\section*{Kinetic energy of F$^-$ from dissociative attachment}

\section{Process, premises and conventions}

In dissociative attachment a free electron is captured by a molecule RF, which separates into a neutral fragment R and a fluoride ion:
\begin{equation}
e^- + \mathrm{RF} \longrightarrow \mathrm{R} + \mathrm{F}^- .
\label{eq:reaction}
\end{equation}
Two quantities are sought: the kinetic energy of the ion as a function of the electron energy, and the lowest electron energy at which the reaction is allowed.

\paragraph{Premises.}
\begin{itemize}
\item[P1] The collision is isolated: no external field, no third body, no photon absorbed or emitted. Total energy and total momentum are conserved.
\item[P2] The motion is nonrelativistic. A particle of mass $m$ and momentum $p$ has kinetic energy $p^2/2m$, and masses are additive.
\item[P3] Initial and final states are taken at separations where the partners no longer interact. The energy of either state is then a sum of kinetic and internal energies.
\item[P4] The target is cold: RF is at rest in the laboratory and in its lowest electronic, vibrational and rotational level.
\item[P5] The products are unexcited: R and F$^-$ leave in their lowest levels.
\end{itemize}

\paragraph{Masses.}
The electron, the neutral fluorine atom and the fragment have masses $m_e$, $m_F$ and $m_R$. By P2 the masses of the molecule, of the ion and of the whole system are
\begin{equation}
M = m_R + m_F, \qquad m_i = m_F + m_e, \qquad M_t = M + m_e = m_R + m_i .
\label{eq:masses}
\end{equation}
Two ratios recur:
\begin{equation}
\varepsilon = \frac{m_e}{M}, \qquad \beta = \frac{m_F}{M} = 1 - \frac{m_R}{M}.
\label{eq:ratios}
\end{equation}

\paragraph{Energies.}
The electron has laboratory momentum $\mathbf p$ and kinetic energy $E_e = p^2/2m_e$. The products have laboratory momenta $\mathbf p_i$, $\mathbf p_R$ and kinetic energies $E_i$, $E_R$. An asterisk marks a kinetic energy in the centre-of-mass frame.

The dissociation energy $D(\text{R--F})$ is the energy needed to turn RF in its lowest level into R and F, at rest and in their lowest levels. It is thus counted from the zero-point level of RF, not from the minimum of the potential.

The electron affinity $\mathrm{EA}(\mathrm F)$ is the energy needed to turn F$^-$ in its lowest level into a ground-state atom and a free electron, both at rest. With these conventions both quantities are positive for a bound molecule and a bound ion.

\section{Energy balance}

Take as the zero of energy the state $\mathrm R + \mathrm F + e^-$, with all three at rest, far apart and in their lowest levels. By the two definitions, RF then has internal energy $-D(\text{R--F})$, and the pair $\mathrm R + \mathrm F^-$ has internal energy $-\mathrm{EA}(\mathrm F)$.

By P3 and P4 the initial energy is $E_e - D(\text{R--F})$. By P3 and P5 the final energy is $E_i + E_R - \mathrm{EA}(\mathrm F)$. By P1 the two are equal:
\begin{equation}
E_i + E_R = E_e + \mathrm{EA}(\mathrm F) - D(\text{R--F}).
\label{eq:energy}
\end{equation}
Define the reaction energy $\Delta$ and the excess energy $X$ by
\begin{equation}
\Delta = D(\text{R--F}) - \mathrm{EA}(\mathrm F), \qquad X = E_e - \Delta .
\label{eq:excess}
\end{equation}
The right side of \eqref{eq:energy} is $X$. A positive $\Delta$ means that breaking the bond costs more than binding the electron returns.

The target has no momentum (P4), so conservation of momentum reads
\begin{equation}
\mathbf p_i + \mathbf p_R = \mathbf p .
\label{eq:momentum}
\end{equation}

Equations \eqref{eq:energy} and \eqref{eq:momentum} compare the initial state with the final state. A resonance, that is, a temporary anion RF$^-$ formed in between, appears in neither. Its position enters below as the value chosen for $E_e$.

\section{Separation of the centre-of-mass motion}

The centre of mass moves with the constant velocity
\begin{equation}
\mathbf V = \frac{\mathbf p}{M_t}.
\label{eq:V}
\end{equation}
Let $\mathbf q = \mathbf p_i - m_i\mathbf V$ be the momentum of the ion in the frame moving with $\mathbf V$. Equation \eqref{eq:momentum} and $M_t = m_R + m_i$ then give
\begin{equation}
\mathbf p_i = m_i \mathbf V + \mathbf q, \qquad \mathbf p_R = m_R \mathbf V - \mathbf q .
\label{eq:split}
\end{equation}
Every vector $\mathbf q$ satisfies momentum conservation. In the centre-of-mass frame the products fly apart back to back, with momenta of equal magnitude $q$.

Square each momentum and divide by twice the mass:
\begin{align}
E_i &= \tfrac12 m_i V^2 + \mathbf V\cdot\mathbf q + \frac{q^2}{2m_i}, \label{eq:Ei}\\
E_R &= \tfrac12 m_R V^2 - \mathbf V\cdot\mathbf q + \frac{q^2}{2m_R}. \label{eq:ER}
\end{align}
The mixed terms cancel in the sum:
\begin{equation}
E_i + E_R = \tfrac12 M_t V^2 + K, \qquad K = \frac{q^2}{2\mu}, \qquad \mu = \frac{m_R m_i}{M_t}.
\label{eq:sum}
\end{equation}
Here $\mu$ is the reduced mass of the products, $1/\mu = 1/m_i + 1/m_R$, and $K$ is the kinetic energy of their relative motion.

The energy of the centre-of-mass motion follows from \eqref{eq:V} and $p^2 = 2m_eE_e$:
\begin{equation}
\tfrac12 M_t V^2 = \frac{p^2}{2M_t} = \frac{m_e}{M_t}\,E_e .
\label{eq:cm}
\end{equation}
It is the same before and after the collision, so it cannot be spent on the reaction. Insert \eqref{eq:sum} and \eqref{eq:cm} into \eqref{eq:energy}, and use $1 - m_e/M_t = M/M_t$:
\begin{equation}
K = X - \frac{m_e}{M_t}\,E_e = \frac{M}{M_t}\,E_e - \Delta .
\label{eq:K}
\end{equation}
Energy conservation thus fixes the magnitude $q = \sqrt{2\mu K}$ and leaves the direction of $\mathbf q$ free.

\section{Threshold}

By \eqref{eq:sum}, $K$ is a square divided by a positive mass, so the reaction requires $K \ge 0$. Conversely, for $K \ge 0$ any $\mathbf q$ of magnitude $\sqrt{2\mu K}$ satisfies both conservation laws. The sign of $\Delta$ separates two cases.

\paragraph{Case $\Delta > 0$.}
The excess energy at $E_e = 0$ is $-\Delta$, which is negative, and an electron at rest cannot drive the reaction. Setting $K = 0$ in \eqref{eq:K} gives the threshold
\begin{equation}
E_{\mathrm{th}} = \frac{M_t}{M}\,\Delta = (1+\varepsilon)\,\bigl[D(\text{R--F}) - \mathrm{EA}(\mathrm F)\bigr].
\label{eq:threshold}
\end{equation}
At threshold $q = 0$, and both products move with the velocity $\mathbf V$. The surplus $E_{\mathrm{th}} - \Delta = \varepsilon\Delta$ is the kinetic energy \eqref{eq:cm} of this common motion. The inequality $E_e \ge E_{\mathrm{th}}$ is a necessary condition for attachment; the two conservation laws do not fix its probability above $E_{\mathrm{th}}$.

\paragraph{Case $\Delta \le 0$.}
Equation \eqref{eq:K} gives $K \ge 0$ for every $E_e \ge 0$, so there is no energetic threshold. As $E_e \to 0$ the products share the energy $|\Delta|$.

\section{Sharing of the energy}

In the centre-of-mass frame the two kinetic energies are $q^2/2m_i$ and $q^2/2m_R$. With $q^2 = 2\mu K$ and the value of $\mu$ from \eqref{eq:sum},
\begin{equation}
E_i^* = \frac{\mu}{m_i}\,K = \frac{m_R}{M_t}\,K, \qquad
E_R^* = \frac{\mu}{m_R}\,K = \frac{m_i}{M_t}\,K .
\label{eq:share}
\end{equation}
The shares add up to $K$, and their ratio is $E_i^*/E_R^* = m_R/m_i$. Each product receives the mass fraction of the other, so the lighter one carries more energy.

To return to the laboratory, let $\theta$ be the angle between $\mathbf q$ and the incident momentum $\mathbf p$. Define the energy that the ion would have if it moved with the centre of mass:
\begin{equation}
E_c = \tfrac12 m_i V^2 = \frac{m_e m_i}{M_t^2}\,E_e .
\label{eq:Ec}
\end{equation}
Since $E_i^*E_c = q^2V^2/4$, the mixed term of \eqref{eq:Ei} is $qV\cos\theta = 2\sqrt{E_i^*E_c}\,\cos\theta$. Hence
\begin{equation}
E_i = E_i^* + E_c + 2\sqrt{E_i^*E_c}\,\cos\theta .
\label{eq:lab}
\end{equation}
This holds under P1--P5 for any ratio of the masses. Forward emission, $\theta = 0$, gives the largest ion energy, and backward emission, $\theta = \pi$, the smallest:
\begin{equation}
\Bigl(\sqrt{E_i^*} - \sqrt{E_c}\Bigr)^2 \le E_i \le \Bigl(\sqrt{E_i^*} + \sqrt{E_c}\Bigr)^2 .
\label{eq:range}
\end{equation}

\section{The light-electron limit}

Let $\varepsilon \to 0$ at fixed $E_e$, $\Delta$, $m_R$ and $m_F$. Then $M_t \to M$ and $m_i \to m_F$. The electron momentum $p = \sqrt{2m_eE_e}$ tends to zero while its energy stays finite. By \eqref{eq:K} and \eqref{eq:Ec}, $K \to X$ and $E_c \to 0$. The angle drops out of \eqref{eq:lab}, and $E_i$ tends to
\begin{equation}
\boxed{\,E_0 = \frac{m_R}{M}\,\bigl[E_e + \mathrm{EA}(\mathrm F) - D(\text{R--F})\bigr]\,}
\label{eq:result}
\end{equation}
for a bracket that is not negative. The fragment takes the remainder, $E_R = \beta X$. If the bracket is negative at $E_e = 0$, its magnitude there is the limit of the threshold \eqref{eq:threshold}:
\begin{equation}
E_{\mathrm{th}} \to D(\text{R--F}) - \mathrm{EA}(\mathrm F).
\label{eq:threshold0}
\end{equation}
As a function of $E_e$, the ion energy $E_0$ is a straight line of slope $m_R/M$ that reaches zero at $E_e = \Delta$. The speeds of ion and fragment in this limit are
\begin{equation}
w = \sqrt{\frac{2E_0}{m_F}}, \qquad w_R = \frac{m_F}{m_R}\,w ,
\label{eq:speeds}
\end{equation}
the second because the two momenta have equal magnitude.

\paragraph{Error of the limit.}
Keep $\varepsilon$ finite and let the reaction be allowed, so that $0 \le K \le X$ by \eqref{eq:K}. Subtract $E_0$ from \eqref{eq:lab}:
\begin{equation}
E_i - E_0 = E_c - (E_0 - E_i^*) + 2\sqrt{E_i^*E_c}\,\cos\theta .
\label{eq:diff}
\end{equation}
The three terms are bounded in turn.

First, $m_e/M_t < \varepsilon$ and $m_i/M_t < 1$, so \eqref{eq:Ec} gives $0 \le E_c \le \varepsilon E_e$.

Second, use $X - K = m_eE_e/M_t$ and $1/M - 1/M_t = m_e/(MM_t)$:
\begin{equation}
\begin{aligned}
E_0 - E_i^* &= \frac{m_R}{M}\,(X-K) + m_R\Bigl(\frac1M - \frac1{M_t}\Bigr)K \\
&= \varepsilon\,\frac{m_R}{M_t}\,(E_e + K).
\end{aligned}
\label{eq:gap}
\end{equation}
This lies between $0$ and $\varepsilon(E_e + X)$. So does $E_c$, and the difference of the two is therefore at most $\varepsilon(E_e + X)$ in magnitude.

Third, $4m_Rm_i \le (m_R + m_i)^2 = M_t^2$, because $(m_R - m_i)^2 \ge 0$. With \eqref{eq:share} and \eqref{eq:Ec},
\begin{equation}
4E_i^*E_c = \frac{4m_Rm_i}{M_t^2}\,\frac{m_e}{M_t}\,E_eK \le \varepsilon E_e X .
\label{eq:mixed}
\end{equation}

The triangle inequality applied to \eqref{eq:diff} now yields, for every emission angle,
\begin{equation}
|E_i - E_0| \le B, \qquad B = \sqrt{\varepsilon E_e X} + \varepsilon\,(E_e + X).
\label{eq:bound}
\end{equation}
The leading correction is of order $\sqrt\varepsilon$ and comes from the momentum of the electron. Divide by $E_0 = m_RX/M$, for $X > 0$:
\begin{equation}
\frac{|E_i - E_0|}{E_0} \le \frac{M}{m_R}\left[\sqrt{\frac{\varepsilon E_e}{X}} + \frac{\varepsilon E_e}{X} + \varepsilon\right].
\label{eq:relbound}
\end{equation}
Under P1--P5, formula \eqref{eq:result} therefore has a small relative error when $\varepsilon \ll m_R/M$ and $\varepsilon E_e/X \ll (m_R/M)^2$.

\section{Role of the premises on internal energy}

Allow RF an internal energy $U \ge 0$ and R an internal energy $W \ge 0$, each counted from the lowest level. The target stays at rest and the ion stays in its lowest level. The initial energy rises by $U$ and the final energy by $W$, so \eqref{eq:energy} becomes
\begin{equation}
E_i + E_R = X + U - W .
\label{eq:energyW}
\end{equation}
The momentum balance is unchanged. Every step above carries over with $\Delta$ replaced by $\Delta + W - U$. In the light-electron limit,
\begin{equation}
E_i = \frac{m_R}{M}\,(X + U - W).
\label{eq:excited}
\end{equation}
The threshold for given $U$ and $W$ is $\Delta + W - U$, if this is positive. Excitation of the target lowers it, and excitation of the fragment raises it.

For a cold target, $U = 0$, three consequences follow.
\begin{enumerate}
\item The allowed fragment energies satisfy $0 \le W \le X$, so $0 \le E_i \le E_0$. Formula \eqref{eq:result} is the upper limit of the ion energy, reached for $W = 0$.
\item The shortfall of the ion energy determines the excitation of the fragment:
\begin{equation}
W = \frac{M}{m_R}\,(E_0 - E_i).
\label{eq:W}
\end{equation}
\item If the fragment keeps a fixed fraction $f$ of the excess energy, $W = fX$ with $0 \le f < 1$, then $E_i = (1-f)E_0$. The line $E_i(E_e)$ still reaches zero at $E_e = \Delta$, and its slope falls to $(1-f)\,m_R/M$.
\end{enumerate}

\section{Role of the premise of a target at rest}

Restore $U = W = 0$ and give the target a velocity $\mathbf u$. The total momentum is now $\mathbf p + M\mathbf u$, and the initial kinetic energy is $E_e + Mu^2/2$. The decomposition \eqref{eq:sum} holds with $\mathbf V = (\mathbf p + M\mathbf u)/M_t$, so
\begin{equation}
\begin{aligned}
K &= E_e + \tfrac12 Mu^2 - \frac{|\mathbf p + M\mathbf u|^2}{2M_t} - \Delta \\
&= \frac{M}{M_t}\Bigl(E_e - \mathbf p\cdot\mathbf u + \tfrac12 m_eu^2\Bigr) - \Delta .
\end{aligned}
\label{eq:Kmoving}
\end{equation}
In the light-electron limit, used for the rest of this section, $K \to X$ and $\mathbf V \to \mathbf u$. The ion leaves the centre of mass with a velocity $\mathbf w$ whose magnitude is given by \eqref{eq:speeds}. Its laboratory velocity is $\mathbf w + \mathbf u$, and
\begin{equation}
E_i = E_0 + m_F\,\mathbf w\cdot\mathbf u + \tfrac12 m_Fu^2 .
\label{eq:moving}
\end{equation}

Let $\mathbf u$ have a Maxwell distribution at the translational temperature $T$. Take the capture probability and the direction of $\mathbf w$ to be independent of $\mathbf u$. The Cartesian components of $\mathbf u$ are then independent Gaussian variables of mean zero, with
\begin{equation}
\langle u_x^2\rangle = s^2 = \frac{k_BT}{M}, \qquad \langle u_x^4\rangle = 3s^4 ,
\label{eq:moments}
\end{equation}
and likewise for $y$ and $z$; $k_B$ is the Boltzmann constant. Choose the $z$ axis along $\mathbf w$, so that the second term of \eqref{eq:moving} is $m_Fwu_z$.

\paragraph{Mean.}
The term in $u_z$ averages to zero, and $\langle u^2\rangle = 3s^2$. With $m_Fs^2 = \beta k_BT$,
\begin{equation}
\langle E_i\rangle = E_0 + \tfrac32\,\beta k_BT .
\label{eq:mean}
\end{equation}

\paragraph{Variance.}
The term $m_Fwu_z$ has variance $m_F^2w^2s^2 = 2\beta k_BT\,E_0$. Each squared component has variance $3s^4 - s^4 = 2s^4$, so $u^2$ has variance $6s^4$, and the last term of \eqref{eq:moving} has variance $\tfrac32 m_F^2s^4$. The covariance of the two terms vanishes, because $u_zu^2$ is odd in $u_z$. The variance of the ion energy is the sum
\begin{equation}
\sigma^2 = 2\beta k_BT\,E_0 + \tfrac32\,(\beta k_BT)^2 .
\label{eq:variance}
\end{equation}
Both the relative shift $(\langle E_i\rangle - E_0)/E_0$ and the relative width $\sigma/E_0$ are small when $\beta k_BT \ll E_0$. This is the condition for treating the target as at rest. In that range the shift is of first order in $\beta k_BT/E_0$, while the width is of the order of its square root.

\section{Numerical illustration: a model of C$_2$F$_6$}

Consider a model molecule with the masses of the process gas C$_2$F$_6$, reacting as
\begin{equation}
e^- + \mathrm{C_2F_6} \longrightarrow \mathrm{C_2F_5} + \mathrm F^- .
\label{eq:example}
\end{equation}
The atomic masses are given as 12~amu for carbon and 19~amu for fluorine. Then $m_R = 119$~amu and $M = 138$~amu, so that $m_R/M = 0.862$ and $\beta = 0.138$.

Three parameters of the model are assumed: a dissociation energy $D(\text{R--F}) = 5.5$~eV, an electron affinity $\mathrm{EA}(\mathrm F) = 3.4$~eV, and an attachment resonance at $E_e = 4$~eV. All results below belong to this model.

\paragraph{Threshold.}
At $E_e = 0$ the bracket of \eqref{eq:result} is $-2.10$~eV. It is negative, so by \eqref{eq:threshold0} attachment requires at least $\Delta = 2.10$~eV. The assumed resonance lies above this threshold, with an excess energy $X = 1.90$~eV.

\paragraph{Ion energy.}
At the resonance, \eqref{eq:result} gives
\begin{equation}
E_0 = \frac{119}{138}\,\bigl(4 + 3.4 - 5.5\bigr)\ \mathrm{eV} = 1.64\ \mathrm{eV}.
\label{eq:number}
\end{equation}
The fragment takes the remaining 0.262~eV. By \eqref{eq:speeds} the ion moves at 4.08~km/s, and the fragment recoils at 0.651~km/s.

\paragraph{Finite electron mass.}
The ratio $\varepsilon$ is 3.98 parts per million. By \eqref{eq:threshold} it raises the threshold by 0.00835~meV. The angular term of \eqref{eq:lab} has the amplitude $2\sqrt{E_i^*E_c} = 3.79$~meV. The bound \eqref{eq:bound} is $B = 5.52$~meV, less than one per cent of $E_0$.

\paragraph{Moving target.}
At a given translational temperature of 300~K, \eqref{eq:mean} raises the mean ion energy by 5.34~meV, and \eqref{eq:variance} gives a standard deviation $\sigma = 108$~meV. This width exceeds both the thermal shift and the bound $B$.

\paragraph{Excited fragment.}
If the fragment keeps an assumed internal energy $W = 1$~eV, \eqref{eq:excited} with $U = 0$ lowers the ion energy to 0.776~eV. For a cold target and a light electron, the value $E_0 = 1.64$~eV is the largest kinetic energy that F$^-$ can receive at the resonance of the model.

The ion energy $E_i$ of the model is plotted against $E_e$ for a cold target in the light-electron limit, with $W = 0$ and with $W = 1$~eV; each curve is drawn at zero where its reaction is forbidden. The line $E_0$ rises from the threshold $\Delta = 2.10$~eV with the slope $m_R/M = 0.862$. The fixed excitation of the fragment leaves this slope unchanged and moves the threshold to $\Delta + W = 3.10$~eV, so that above it the ion has 0.862~eV less energy at every $E_e$.

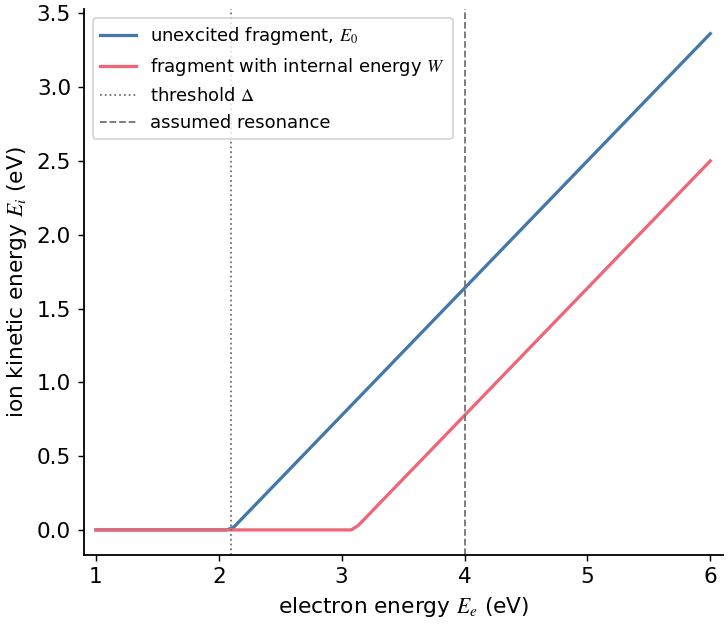

